Dear colleague,

The edge roughness of your antimony stripe reaches the lateral junction through a Gaussian filter in wavenumber. If the mask edge is displaced by $h(z)=\varepsilon\cos qz$, the junction is displaced, to first order in $\varepsilon$, by $\varepsilon e^{-q^2Dt}\cos qz$. For an edge with correlation length $b$ this gives an rms roughness that falls as $(1+8Dt/b^2)^{-1/4}$. Below I derive both statements, work out limiting cases, and put numbers on your case.

## Model and conventions

Silicon fills $y>0$, the edge runs along $z$, and $x$ points out of the doped region. At $t=0$ a dose $Q$ per area lies at the surface wherever $x<h(z)$. The surface then passes no dopant, and the diffusivity $D$ is constant and isotropic. Until the section on stripe width, the second edge is absent. The junction is the surface on which the antimony concentration equals a uniform acceptor concentration $C_B$. I write

$$L=\sqrt{Dt},\qquad F(x)=\tfrac12\,\mathrm{erfc}\frac{x}{2L},\qquad G(x)=-F'(x)=\frac{e^{-x^2/4L^2}}{2\sqrt{\pi}\,L}.$$

The edge displacement is stationary along $z$, with zero mean and correlation

$$\langle h(z)h(z+\zeta)\rangle=s_0^2\,e^{-\zeta^2/b^2}.$$

Your correlation length is $b=$ 50 nm. The other inputs define a model stripe:

- assumed diffusivity $D=$ 10⁻¹⁵ cm²/s,
- assumed dose $Q=$ 10¹³ cm⁻²,
- assumed background $C_B=$ 10¹⁶ cm⁻³,
- assumed initial rms roughness $s_0=$ 2 nm,
- assumed stripe width $w=$ 200 nm.

All numbers below are results of this model.

## What dimensional analysis gives

The junction roughness $s$ can depend on $s_0,b,D,t,Q,C_B,y$ and $w$. Length, time and number of atoms are three independent units, so the nine quantities form six groups:

$$\frac{s}{s_0}=\Phi\!\left(\frac Lb,\ \frac{s_0}{L},\ \frac{LC_B}{Q},\ \frac yL,\ \frac wL\right).$$

Diffusivity and time enter through $L$ because the diffusion equation contains them as the product $D\,dt$. The first-order calculation for an isolated edge removes four of the five arguments and leaves $L/b$.

## The first-order filter

Diffusion in depth separates from diffusion in the plane. With a reflecting surface,

$$C(x,y,z,t)=\frac{Q\,e^{-y^2/4L^2}}{\sqrt{\pi}\,L}\;\overline{F\big(x-h\big)},$$

where the bar is the average over the edge with the diffusion kernel,

$$\overline{f}(z)=\int_{-\infty}^{\infty}\frac{e^{-(z-z')^2/4L^2}}{2\sqrt{\pi}\,L}\,f(z')\,dz'.$$

Expanding in $h$ gives $\overline{F(x-h)}=F(x)+G(x)\,\overline h+\dots$. The change in concentration thus has the Gaussian profile $G(x)$, while the straight edge has the erfc profile $F(x)$. Let the contour through $x$ move to $x+H$. At a fixed depth the concentration level fixes $F(x)$, so

$$F(x)-G(x)H+G(x)\overline h=F(x)\quad\Rightarrow\quad H=\overline h .$$

The erfc profile is displaced by the smoothed edge. For a cosine edge the kernel integral gives

$$H=\varepsilon\,e^{-q^2L^2}\cos qz .$$

The position $x$ and the depth $y$ have dropped out, so to this order every point of the lateral junction carries the same displacement.

**Limits in $q$.** For $qL\ll1$ the transfer factor is $1-q^2L^2+\tfrac12q^4L^4-\dots$, and long undulations pass with a quadratic loss. For $qL\gg1$ the factor falls faster than any power of $q$. The crossover $qL=1$, where the factor is $1/e$, corresponds to the wavelength $2\pi L$. After 3600 s this is 119 nm.

## The random edge

The power spectrum of the mask edge is proportional to $e^{-q^2b^2/4}$. The filter acts on amplitudes, so the spectrum is multiplied by $e^{-2q^2L^2}$. The ratio of the variances is

$$\frac{s^2}{s_0^2}=\frac{\int e^{-q^2(b^2/4+2L^2)}dq}{\int e^{-q^2b^2/4}dq}=\left(1+\frac{8L^2}{b^2}\right)^{-1/2},$$

and therefore

$$R\equiv\frac{s}{s_0}=(1+8\tau)^{-1/4},\qquad \tau=\frac{Dt}{b^2}.$$

The inverse transform of the filtered spectrum is again Gaussian:

$$\langle H(z)H(z+\zeta)\rangle=s^2e^{-\zeta^2/b_t^2},\qquad b_t=\sqrt{b^2+8L^2}.$$

Since $s^2b_t=s_0^2b$, the spectrum at $q=0$ is conserved. The edge becomes smoother and its remaining undulations become longer. The rms slope is $\sqrt2\,s/b_t$, which falls by the factor $(1+8\tau)^{-3/4}$, the cube of $R$.

**Short anneal or long correlation, $\tau\ll1$.**

$$R=1-2\tau+10\tau^2-\dots$$

The initial loss is linear in time. At fixed $L$ the limit $b\to\infty$ gives $R=1$: a uniform displacement of the mask displaces the junction equally.

**Long anneal or short correlation, $\tau\gg1$.**

$$R=(8\tau)^{-1/4}\left(1-\frac1{32\tau}+\dots\right).$$

In this regime $s\simeq s_0\,8^{-1/4}\sqrt{b/L}$. Sixteen times the anneal time then halves the roughness. At fixed $s_0$ and $L$, halving $b$ lowers $s$ by $\sqrt2$.

**Crossover.** The leading forms $1$ and $(8\tau)^{-1/4}$ meet at $\tau=1/8$, where $L=b/\sqrt8$ and $R=2^{-1/4}$. For your edge this means $L=$ 17.7 nm, reached after

$$t_c=\frac{b^2}{8D},$$

which is 3125 s. Half the initial roughness remains when $1+8\tau=16$, so at $t=15\,t_c$, or 46875 s.

The crossover between the short and the long anneal appears when $R$ for the isolated edge is plotted against $\tau$, the only parameter on which it depends, together with the two leading forms. The full result lies below both forms and approaches each on its own side. At $\tau=1/8$, where they meet, it has fallen to 0.841.

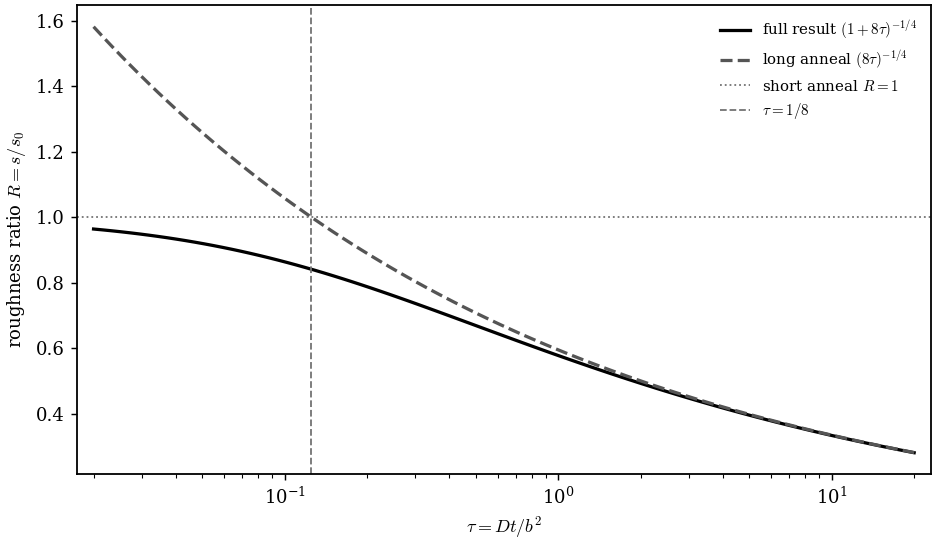

## Where the junction lies

Dose and background enter through

$$\beta=\frac{\sqrt{\pi}\,L\,C_B}{Q},\qquad \tfrac12\,\mathrm{erfc}(u)=\beta,\qquad x_j=2Lu,$$

where $x_j$ is the junction position at the surface. It lies outside the mask edge for $\beta<\tfrac12$.

**Far junction, $\beta\to0$.** The asymptotic form $\mathrm{erfc}(u)\simeq e^{-u^2}/(\sqrt\pi u)$ turns the condition into $2u^2e^{2u^2}=1/(2\pi\beta^2)$. With $\mathcal W$ the principal Lambert function,

$$u_0=\sqrt{\tfrac12\,\mathcal W\!\left(\frac1{2\pi\beta^2}\right)} .$$

The next factor in the asymptotic series, $1-1/(2u^2)$, shifts this root to

$$u\simeq u_0-\frac{1}{4u_0^3+2u_0}.$$

**Near junction, $\beta\to\tfrac12$.** With $\eta=1-2\beta$ the condition is $\mathrm{erf}(u)=\eta$, and inverting the power series gives

$$u=\frac{\sqrt\pi}{2}\left(\eta+\frac{\pi}{12}\eta^3+\dots\right).$$

I place the boundary between the two regimes at $u=1$, or $x_j=2L$. There $\beta=\tfrac12\mathrm{erfc}(1)$, which is 0.0786. The three anneals tabulated below all have smaller $\beta$ and lie on the far side.

**Depth.** At depth $y$, $\beta$ is replaced by $\beta e^{y^2/4L^2}$. Implicit differentiation gives the bending of the junction near the surface,

$$x(y)=x_j-\frac{\sqrt\pi\,\beta e^{u^2}}{2L}\,y^2+\dots$$

The junction passes below the mask edge, at $x=0$, at the depth

$$y_0=2L\sqrt{\ln\frac1{2\beta}},$$

and near that point $x\simeq\sqrt\pi\,y_0(y_0-y)/(2L)$. After 3600 s, $y_0=$ 84.9 nm. The first-order displacement $H=\overline h$ holds along the whole of this curve.

## How small the displacement must be

The next order depends on the junction position. Since $F''=xG/(2L^2)$, collecting the second-order terms in $\overline{F(x+H-h)}=F(x)$ gives

$$H=\overline h+\frac{x}{4L^2}\left(\overline{h^2}-\overline h^{\,2}\right)+\dots$$

The bracket is a local variance, so for $x>0$ the correction is outward or zero. Averaging along the edge gives the mean junction shift

$$M=\frac{x}{4L^2}\,s_0^2\,(1-R^2)=\frac{\kappa_s s_0}{2}(1-R^2),\qquad \kappa_s=\frac{x\,s_0}{2L^2}.$$

The shift vanishes at $x=0$ and grows in proportion to $x$. A far junction therefore demands a smaller edge displacement than the condition $s_0\ll L$ suggests.

To reach large amplitudes, let $x/L\to\infty$ while $xh/L^2$ stays fixed. Then $h/L\to0$, and the erfc tail gives $F(x+H-h)/F(x)\to e^{-x(H-h)/2L^2}$. The contour condition becomes

$$H=\frac{2L^2}{x}\,\ln\overline{\exp\!\left(\frac{xh}{2L^2}\right)} .$$

For a cosine edge set $\kappa=x\varepsilon/(2L^2)$. The exponential has the Fourier series $I_0(\kappa)+2\sum_{n\ge1}I_n(\kappa)\cos nqz$, with $I_n$ the modified Bessel functions, and diffusion multiplies its $n$th term by $e^{-n^2q^2L^2}$. For $qL\gg1$ at fixed $\kappa$, the leading terms are

$$\frac H\varepsilon=\frac{\ln I_0(\kappa)}{\kappa}+\frac{2I_1(\kappa)}{\kappa I_0(\kappa)}\,e^{-q^2L^2}\cos qz+\dots$$

The first term is a uniform shift, the second the surviving ripple. Their limits are as follows.

| | $\kappa\ll1$ | $\kappa\gg1$ | leading forms meet at |
|---|---|---|---|
| shift$/\varepsilon$ | $\dfrac\kappa4\left(1-\dfrac{\kappa^2}{16}\right)$ | $1-\dfrac{\ln(2\pi\kappa)}{2\kappa}+\dfrac1{8\kappa^2}$ | $\kappa=4$ |
| ripple$/(\varepsilon e^{-q^2L^2})$ | $1-\dfrac{\kappa^2}{8}$ | $\dfrac2\kappa\left(1-\dfrac1{2\kappa}\right)$ | $\kappa=2$ |

For small $\kappa$ the ripple returns to the first-order filter. For large $\kappa$ the far junction approaches a straight line displaced by the full amplitude $\varepsilon$: the crests of the mask edge set its position.

## The second edge of the stripe

Place the left edge at $x=-w+h_L(z)$ and the right edge at $x=h_R(z)$. The in-plane profile is now $F(x-h_R)-F(x+w-h_L)$, averaged with the kernel. To first order the right-hand junction moves by

$$H=\frac{\overline{h_R}-r\,\overline{h_L}}{1-r},\qquad r=\frac{G(x+w)}{G(x)}=e^{-\delta},\qquad \delta=\frac{w(2x+w)}{4L^2}.$$

If both edges shift together, $h_L=h_R$, then $H=\overline{h_R}$ for every $r$. If they are uncorrelated and equally rough, the junction roughness is

$$s_w=s_0R\,\frac{\sqrt{1+e^{-2\delta}}}{1-e^{-\delta}} .$$

**Wide stripe, $\delta\gg1$.** The extra factor is $1+e^{-\delta}+\dots$, and the isolated-edge result returns.

**Narrow stripe, $\delta\ll1$.** The factor becomes

$$\frac{\sqrt2}{\delta}\left(1+\frac{5\delta^2}{24}+\dots\right).$$

Here the stripe acts as a line source whose local dose follows its local width. On the contour through a fixed $x$, $1/\delta$ grows as $L^2$ while, for $L\gg b$, $R$ falls as $L^{-1/2}$. The roughness then rises as $L^{3/2}$, so further annealing makes this contour rougher.

**Crossover.** The leading forms meet at $\delta=\sqrt2$. I solve this condition together with the surface junction condition for both edges,

$$F(x)-F(x+w)=\beta .$$

The solution for the model stripe is $L=$ 204 nm, reached after 4.18 × 10⁵ s.

## Numbers for your stripe

The table uses the isolated-edge formulas at the surface junction.

| $t$ (s) | $L$ (nm) | $x_j$ (nm) | $R$ | $s$ (nm) | $b_t$ (nm) | $\kappa_s$ | $M$ (nm) |
|---|---|---|---|---|---|---|---|
| 600 | 7.75 | 32.8 | 0.957 | 1.91 | 54.6 | 0.547 | 0.0460 |
| 3600 | 19.0 | 72.7 | 0.826 | 1.65 | 73.3 | 0.202 | 0.0643 |
| 36000 | 60 | 195 | 0.532 | 1.06 | 177 | 0.0543 | 0.0389 |

The first anneal is shorter than $t_c$; the other two are longer. The amplitude parameter $\kappa_s$ stays below one and decreases down the table. In each row the mean shift $M$ is less than a tenth of the transmitted roughness $s$. For the longest anneal the second edge enters with the weight $r=$ 2.73 × 10⁻⁴, which, for uncorrelated and equally rough edges, changes $s$ by about the same fraction.

For this model stripe the roughness has fallen to $2^{-1/4}$ of its initial value at $t_c=b^2/(8D)$. Within the isolated-edge regime, each further halving of the roughness at $\tau\gg1$ costs a factor of sixteen in time and a factor of four in diffusion length.